## Gradual reset on a voltage ramp

A filament cell is reset by opening an insulating gap of length $g$ in its conducting filament. The premises of the model are these.

- The reset voltage is counted as positive and rises from zero as $V=rt$, with constant $r>0$.
- The whole voltage drops across the gap, and the field there is uniform, so $F=V/g$.
- The gap opens at the rate

$$\frac{dg}{dt}=w\,\exp\!\left(\frac{bV}{g}\right),$$

with constants $w>0$ (a velocity) and $b>0$ (a length per volt).

- The gap at $V=0$ is $g_0>0$.

In multilevel reset-stop programming, each level has its own stop voltage $V_s$. Here every level is written by a separate ramp from the same $g_0$, and its gap is evaluated at the moment when $V$ reaches $V_s$. The task is to find $g(V_s)$.

Since $dV=r\,dt$, time can be removed:

$$\frac{dg}{dV}=\frac{w}{r}\,\exp\!\left(\frac{bV}{g}\right).$$

The combination

$$\Lambda=\frac{br}{w}$$

has no unit and measures the ramp rate against the opening velocity.

The setting is a model Ta₂O₅ cell. Its parameters are assumed: $b$ = 15 nm/V, $w$ = 10⁻⁶ nm/s, an initial gap $g_0$ = 1 nm and an oxide thickness $d$ = 10 nm. The ramp rate is 1 V/s, and the stop voltages are 1.0, 1.1, 1.2 and 1.3 V. All numerical results below belong to this model. They give $\Lambda$ = 1.50 × 10⁷.

## A wrong attempt: the field of the initial gap

**This attempt is wrong, and so is its answer.**

The gap starts at $g_0$, so the attempt writes the field as $V/g_0$ and puts it into the rate law:

$$\frac{dg}{dV}=\frac{w}{r}\,\exp\!\left(\frac{bV}{g_0}\right)\qquad\text{(wrong)}.$$

The right side now depends on $V$ alone. Integration from $0$ to $V$ gives

$$g_{\rm wrong}(V)=g_0+\frac{w g_0}{br}\left[\exp\!\left(\frac{bV}{g_0}\right)-1\right]
=g_0+\frac{g_0}{\Lambda}\left[\exp\!\left(\frac{bV}{g_0}\right)-1\right]\qquad\text{(wrong)}.$$

At the last stop, $V_s$ = 1.3 V, this yields a gap of 20.6 nm. The attempt concludes that reset is a runaway: when the stop voltage rises in equal steps $\Delta V$, each increment of the gap is larger than the one before by the factor $\exp(b\,\Delta V/g_0)$. For steps of 0.100 V this factor is 4.48.

## The symptom

The first sign is geometrical. The gap lies inside the oxide, so $g$ cannot exceed $d$. The attempt gives 20.6 nm in a layer of 10 nm.

The second sign needs no knowledge of the layer. Put the answer back into the original rate law. At the last stop, the attempt has used the field

$$\frac{V_s}{g_0},\quad\text{which is}$$

1.30 V/nm. The gap that it reports implies the field $V_s/g_{\rm wrong}$, which is 0.0631 V/nm. The opening rate used in the attempt therefore exceeds the rate that the original law assigns to the same voltage and gap by the factor

$$\exp\!\left(\frac{bV_s}{g_0}-\frac{bV_s}{g_{\rm wrong}}\right),$$

whose value is 1.14 × 10⁸. For a solution of the rate law, the rate used and the rate assigned by the law would be equal.

## The faulty line

The fault is the replacement

$$\exp\!\left(\frac{bV}{g}\right)\;\longrightarrow\;\exp\!\left(\frac{bV}{g_0}\right).$$

The integration after it is correct, but it solves another equation. What the replacement removes is visible in the derivative of the true rate with respect to the gap at fixed voltage:

$$\frac{\partial}{\partial g}\left[w\,e^{bV/g}\right]=-\frac{bV}{g^2}\,w\,e^{bV/g}<0\qquad(V>0).$$

A wider gap lowers the field and slows its own opening. This is negative feedback. With $g_0$ in the exponent the derivative is zero, and the rising voltage meets no opposition.

The sign of the error follows as well. The true rate is positive, so $g>g_0$ for $V>0$, and the frozen field exceeds the true one. The attempt therefore overestimates the gap at every $V>0$.

## The mended derivation

### The constant-field solution

Keep $g$ in the exponent and look for a solution in which the field does not change:

$$g=\frac{V}{F_0},\qquad F_0=\text{constant}.$$

Then $dg/dt=r/F_0$, while the rate law gives $w\,e^{bF_0}$. The two sides agree at all times if

$$\frac{r}{F_0}=w\,e^{bF_0}.$$

Multiplication by $bF_0/w$ gives

$$bF_0\,e^{bF_0}=\frac{br}{w}=\Lambda.$$

The principal branch $W$ of the Lambert function is defined for positive argument by $W(z)e^{W(z)}=z$ with $W(z)>0$. Hence

$$\boxed{\,g=\frac{V}{F_0},\qquad bF_0=u_0=W\!\left(\frac{br}{w}\right)\,}$$

This solves the rate law exactly, with a gap proportional to voltage. The model cell has $u_0$ = 13.9 and $F_0$ = 0.926 V/nm.

The solution has $g=0$ at $V=0$, whereas the cell starts from $g_0>0$. It remains to show how the ramp from $g_0$ is tied to it.

### The ramp from a finite gap

Let $u=bV/g=bF$ be the scaled field. Along any solution,

$$\frac{du}{dV}=\frac{b}{g}-\frac{bV}{g^2}\frac{dg}{dV}
=\frac{b}{g}\left(1-\frac{u e^{u}}{\Lambda}\right).$$

The bracket vanishes at $u=u_0$ and is positive for $0\le u<u_0$, because $ue^u$ increases with $u$. The ramp starts at $u=0$. The field therefore rises, but it cannot cross the constant solution $u=u_0$, since solutions of the differential equation with $g>0$ are unique. So $u<u_0$ throughout the ramp, which means

$$g(V)>\frac{V}{F_0}.$$

The same inequality limits the slope:

$$\frac{dg}{dV}=\frac{w}{r}e^{u}<\frac{w}{r}e^{u_0}=\frac{1}{F_0}.$$

Here is the end of the runaway: equal steps of the stop voltage can add no more than $\Delta V/F_0$ to the gap.

An upper bound on the gap follows in two stages. Define the voltage at which the initial gap would carry the field $F_0$,

$$V_0=F_0g_0.$$

In the model cell it is 0.926 V, below all four stop voltages.

*Up to $V_0$.* Since $g\ge g_0$, the frozen-field rate is an upper bound on the true rate. Its integral, with $bV_0/g_0=u_0$ and $\Lambda=u_0e^{u_0}$, gives

$$g(V_0)-g_0\le\frac{g_0}{\Lambda}\left(e^{u_0}-1\right)<\frac{g_0}{u_0}.$$

*Beyond $V_0$.* The excess $g-V/F_0$ equals $g(V_0)-g_0$ at $V_0$. Because the slope of $g$ is less than $1/F_0$, the excess decreases from there on.

Together, these steps give

$$\boxed{\,\frac{V}{F_0}<g(V)<\frac{V}{F_0}+\frac{g_0}{u_0}\qquad(V\ge V_0)\,}$$

The width of this bracket is $g_0/u_0$, or 0.0720 nm in the model cell.

### Approach to the constant field

The slope limit gives $g\le g_0+V/F_0$. Introduce the variable $s$ by $ds=b\,dV/g$, with $s=0$ at $V=0$. Then

$$s\ge\int_0^V\frac{b\,dV'}{g_0+V'/F_0}=u_0\ln\!\left(1+\frac{V}{V_0}\right),$$

so $s$ grows without limit as the voltage does. In this variable

$$\frac{du}{ds}=1-\frac{ue^u}{\Lambda},$$

which is positive below $u_0$ and zero at $u_0$. Hence $u\to u_0$ as the ramp continues.

Write $\delta=u_0-u$. To first order in $\delta$,

$$\frac{d\delta}{ds}=-\frac{1+u_0}{u_0}\,\delta .$$

Since $ds=u\,d\ln V$, and $u$ equals $u_0$ to leading order, $\delta$ falls as $V^{-(1+u_0)}$. The excess gap is $(V/F_0)(u_0/u-1)$, hence proportional to $V\delta$ to first order, and falls as $V^{-u_0}$. The initial gap is forgotten by a power law whose exponent is set by the scaled field.

### A point on the full path

The path from $g_0$ can also be written as an integral. Dividing $d\ln g/dV=(w/rg)e^u$ by $du/dV$ gives

$$\frac{d\ln g}{du}=\frac{1}{\Lambda e^{-u}-u},\qquad
g=g_0\exp\!\left(\int_0^u\frac{du'}{\Lambda e^{-u'}-u'}\right),\qquad V=\frac{ug}{b}.$$

Take the point where the field has reached 0.99 of $F_0$. The integral gives $g$ = 1.15 nm at $V$ = 1.05 V. The constant-field formula gives 1.14 nm at this voltage, and the upper bound is 1.21 nm. The full solution lies between them, as required. The frozen-field formula gives 1.49 nm, outside the bracket.

## The size of the error

The table compares the wrong formula with the two bounds on the gap. All gaps are in nm.

| Stop voltage (V) | Lower bound $V_s/F_0$ | Upper bound $V_s/F_0+g_0/u_0$ | Wrong: field $V/g_0$ |
|---:|---:|---:|---:|
| 1.0 | 1.08 | 1.15 | 1.22 |
| 1.1 | 1.19 | 1.26 | 1.98 |
| 1.2 | 1.30 | 1.37 | 5.38 |
| 1.3 | 1.40 | 1.48 | 20.6 |

At the last stop, the slip enlarges the gap by a factor between 14.0 and 14.7. The mended gap fits inside the oxide, and the first symptom is gone.

The gap is plotted on a logarithmic scale against the stop voltage, with $r$ = 1 V/s, $g_0$ = 1 nm, $b$ = 15 nm/V and $w$ = 10⁻⁶ nm/s held fixed. The wrong curve pulls away from the upper bound and crosses the oxide thickness between the last two stops. The two bounds stay close together and far below that thickness.

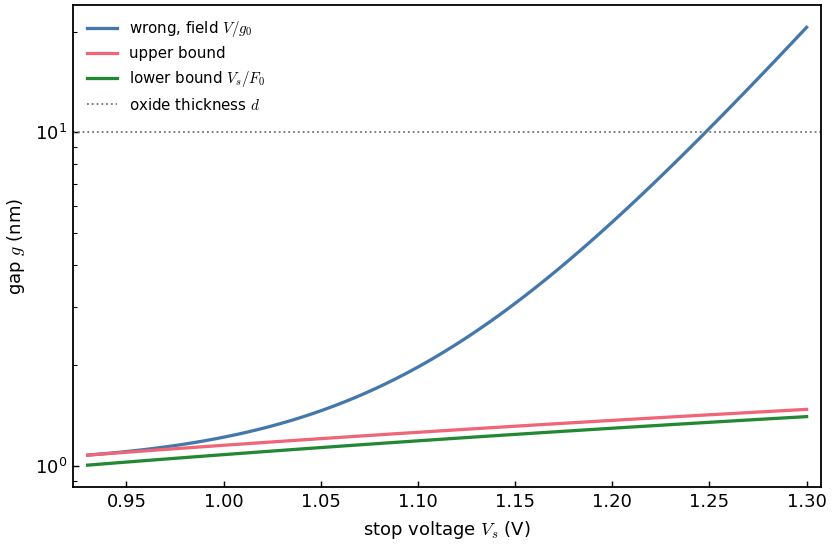

The slope of the wrong curve can be compared with that of the constant-field solution. With $\Lambda=u_0e^{u_0}$, it is

$$\frac{dg_{\rm wrong}}{dV}=\frac{1}{F_0}\exp\!\left[u_0\left(\frac{V}{V_0}-1\right)\right].$$

At $V_0$ it equals the slope $1/F_0$ of the constant-field solution. Above $V_0$ it exceeds that slope by an exponential factor, which has reached 273 at the last stop.

The slip also spoils the choice of a stop voltage. Suppose that the target gap is $g_t$ = 1.4 nm. Inverting the wrong formula gives

$$V_{\rm wrong}=\frac{g_0}{b}\ln\!\left[1+\Lambda\left(\frac{g_t}{g_0}-1\right)\right],$$

or 1.04 V. The constant-field rule $V_s=F_0g_t$ gives 1.30 V. A ramp stopped at $V_{\rm wrong}$ leaves a gap between 1.12 and 1.20 nm, short of the target. A ramp stopped at $F_0g_t$ leaves a gap that exceeds the target by less than $g_0/u_0$.

## How the field depends on the ramp rate

Take the logarithm of $u_0e^{u_0}=br/w$ and differentiate at fixed $b$ and $w$:

$$\left(1+\frac{1}{u_0}\right)du_0=d\ln r,
\qquad\text{so}\qquad
\frac{d\ln F_0}{d\ln r}=\frac{1}{1+u_0}.$$

For the model cell this exponent is 0.0671. A ramp ten times as fast raises $F_0$ by 15.5 percent, and the constant-field gap at a given stop voltage shrinks by 13.4 percent. The weak dependence on rate comes from the large scaled field $u_0$: a small change of field in the exponent supplies the faster opening that the faster ramp demands.